## Response of a tangent-formula phase to changes in the cell and the data

A phase in a model crystal of copper phthalocyanine is estimated from electron diffraction amplitudes and four pairs of known phases. How do the estimate and its error respond when the cell contents, the amplitudes or one known phase are changed?

### Premises and result

Scattering is kinematic, with $F_{\mathbf h}=\sum_j f_j\exp(2\pi i\,\mathbf h\cdot\mathbf r_j)$. The cell has space group $P1$ and holds many atoms, whose positions are independent and uniformly distributed. Their scattering factors are real and positive and share one angular dependence, so the $f_j$ can be taken as constant weights. With $\sigma_n=\sum_j f_j^n$, the normalized structure factor is $E_{\mathbf h}=F_{\mathbf h}/\sigma_2^{1/2}=|E_{\mathbf h}|e^{i\varphi_{\mathbf h}}$.

Each pair of known phases, counted once, gives an indication $\theta_{\mathbf k}=\varphi_{\mathbf k}+\varphi_{\mathbf h-\mathbf k}$. To leading order for many atoms, $\varphi_{\mathbf h}$ then follows Cochran's distribution,

$$P_{\mathbf k}\propto\exp[\kappa_{\mathbf k}\cos(\varphi_{\mathbf h}-\theta_{\mathbf k})],\qquad \kappa_{\mathbf k}=2q\,|E_{\mathbf h}E_{\mathbf k}E_{\mathbf h-\mathbf k}|,\qquad q=\frac{\sigma_3}{\sigma_2^{3/2}}.$$

We adopt this form and treat the indications as independent, so that the distributions multiply. The exponents add to $B\cos\varphi_{\mathbf h}+T\sin\varphi_{\mathbf h}=\alpha\cos(\varphi_{\mathbf h}-\varphi_0)$, where

$$\tan\varphi_0=\frac{T}{B}=\frac{\sum_{\mathbf k}\kappa_{\mathbf k}\sin\theta_{\mathbf k}}{\sum_{\mathbf k}\kappa_{\mathbf k}\cos\theta_{\mathbf k}},\qquad \alpha=(T^2+B^2)^{1/2}.$$

The signs of $T$ and $B$ fix the quadrant: $\alpha e^{i\varphi_0}$ is the sum of the vectors $\kappa_{\mathbf k}e^{i\theta_{\mathbf k}}$. The error $\delta=\varphi_{\mathbf h}-\varphi_0$, taken in $(-\pi,\pi]$, obeys the von Mises law

$$P(\delta)=\frac{e^{\alpha\cos\delta}}{2\pi I_0(\alpha)},\qquad \langle\cos\delta\rangle=\frac{I_1(\alpha)}{I_0(\alpha)},$$

with $I_n$ the modified Bessel functions.

Let $s=\langle\delta^2\rangle^{1/2}$. Differentiating the average gives

$$\frac{d s^2}{d\alpha}=\langle\delta^2\cos\delta\rangle-\langle\delta^2\rangle\langle\cos\delta\rangle<0,$$

because $\delta^2$ rises and $\cos\delta$ falls with $|\delta|$. This fixes the sign of each response. For large $\alpha$, the expansion $\cos\delta\simeq1-\delta^2/2$ gives a Gaussian with $s^2\simeq1/\alpha$, in radians squared. A change from $\alpha$ to $\alpha'$ therefore has the predicted size

$$s'/s\simeq(\alpha/\alpha')^{1/2}.$$

### Reference case

The model cell contains an assumed 2 formula units of $\mathrm{C_{32}H_{16}CuN_8}$, with atoms placed at random as above. The assumed electron scattering weights are 0.25 for H, 1 for both C and N, and 2.5 for Cu. They give $q$ = 0.122. All results below belong to this model.

Every amplitude is given as $|E|$ = 2, so each triplet has $\kappa$ = 1.95. The indications are 20°, 40°, 60° and 80°. Then $T$ = 5.52 and $B$ = 4.63, so that $\varphi_0$ = 50.0° and $\alpha$ = 7.20.

### Predictions

Each change is made separately, with the other inputs, including the normalized amplitudes and the indications, held fixed. Changes (a) to (d) multiply all $\kappa_{\mathbf k}$ by a common factor, which scales $\alpha$ and leaves $\varphi_0$ unchanged.

**(a) The cell holds twice as many molecules.** Both $\sigma_2$ and $\sigma_3$ double, so $q$ falls by a factor $\sqrt2$. The error should grow by $2^{1/4}$ = 1.19.

**(b) The copper weight rises to an assumed 4.** For $m$ atoms of weight $f$,

$$\frac{\partial\ln q}{\partial f}=3mf\left(\frac{f}{\sigma_3}-\frac1{\sigma_2}\right).$$

This is positive when $f$ exceeds $\sigma_3/\sigma_2$, the mean of the weights taken with weighting $f_j^2$. Copper has the largest weight, so $q$ rises and the error falls. A linear step gives $\Delta\ln q\simeq$ 0.265, hence $s'/s\simeq\exp(-\Delta\ln q/2)$ = 0.876.

**(c) Each hydrogen is replaced by an atom with the weight of carbon.** The weight being raised stays below $\sigma_3/\sigma_2$, since no atom has a smaller weight and copper has a larger one. Thus $q$ falls and the error grows, although the cell scatters more strongly. For $N$ equal atoms $q=N^{-1/2}$. Counting the non-hydrogen atoms as equal and omitting hydrogen, $N$ rises from 41 to 57 per molecule. The fourth root of their ratio gives $s'/s\simeq$ 1.09.

**(d) All amplitudes fall to 1.6.** Since $\kappa\propto|E|^3$, the error should scale as $|E|^{-3/2}$, growing by 1.40.

**(e) One known phase is shifted by $\pi$, reversing the fourth indication.** That indication lay at $\gamma$ = 30.0° from $\varphi_0$. Reversal subtracts twice its vector, leaving a component $\alpha-2\kappa\cos\gamma$ along the old resultant and $-2\kappa\sin\gamma$ across it. The estimate turns away from the old indication by

$$\Delta\varphi_0=-\arctan\frac{2\kappa\sin\gamma}{\alpha-2\kappa\cos\gamma},$$

which is -26.9°. Taking the parallel component as $\alpha'$ predicts a larger error, $s'/s\simeq$ 1.37.

### Calculation

For each case we recompute $T$ and $B$ and obtain $s$ by integrating $\delta^2P(\delta)$ numerically.

| Case | $\varphi_0$ (°) | $\alpha$ | $\langle\cos\delta\rangle$ | $s$ (°) | $s'/s$ predicted | $s'/s$ calculated |
|---|---|---|---|---|---|---|
| Reference | 50.0 | 7.20 | 0.928 | 22.2 | 1 | 1 |
| (a) Doubled cell | 50.0 | 5.09 | 0.896 | 27.0 | 1.19 | 1.22 |
| (b) Stronger Cu | 50.0 | 10.1 | 0.949 | 18.5 | 0.876 | 0.832 |
| (c) H replaced | 50.0 | 6.11 | 0.914 | 24.3 | 1.09 | 1.10 |
| (d) Weaker amplitudes | 50.0 | 3.69 | 0.850 | 33.0 | 1.40 | 1.48 |
| (e) Reversed indication | 23.1 | 4.30 | 0.874 | 29.9 | 1.37 | 1.35 |

All five predictions have the right sign, and each predicted ratio lies within a tenth of the calculated one. In (a) and (d) the reasoning gives $\alpha'$ without further approximation, so the underestimate comes from the Gaussian limit: $s\sqrt\alpha$, which that limit sets to 1, rises from 1.04 in the reference case to 1.06 in (a) and 1.10 in (d). In (e) a single reversed indication both broadens the distribution and moves its centre by more than the reference error $s$.

The error $s$ of the full von Mises law is compared in the figure with its Gaussian limit $\alpha^{-1/2}$, both in degrees, as functions of $\alpha$. Since $s$ depends on $\alpha$ alone, all five cases fall on one curve: from left to right they are (d), (e), (a), (c) and, beyond the reference value $\alpha$ = 7.20, (b). The Gaussian limit lies below the full result throughout the range shown, and the gap widens as $\alpha$ falls.

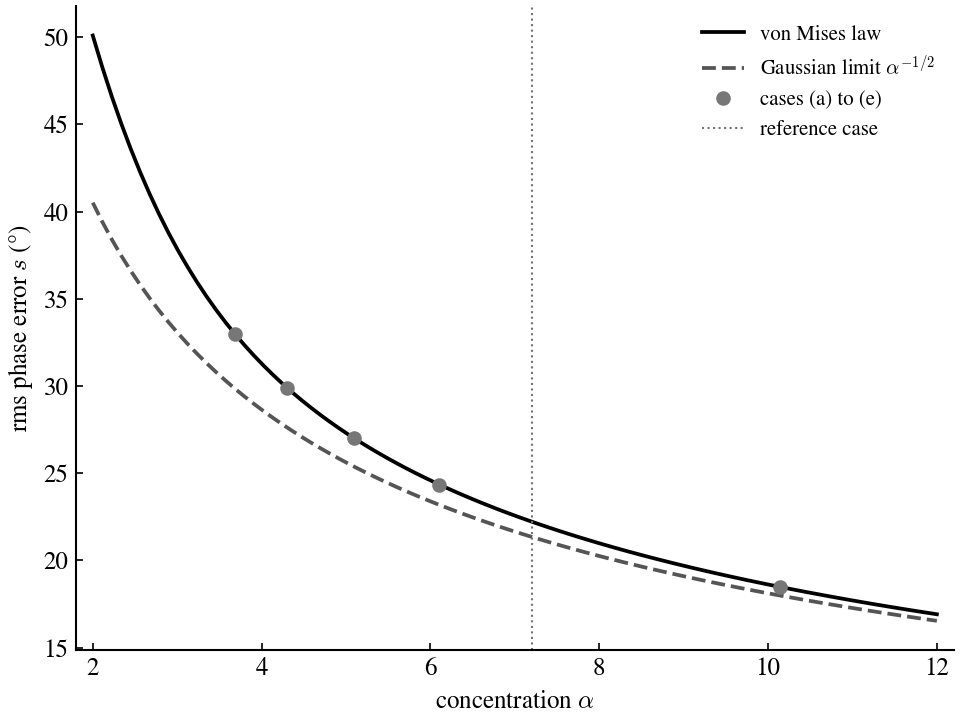

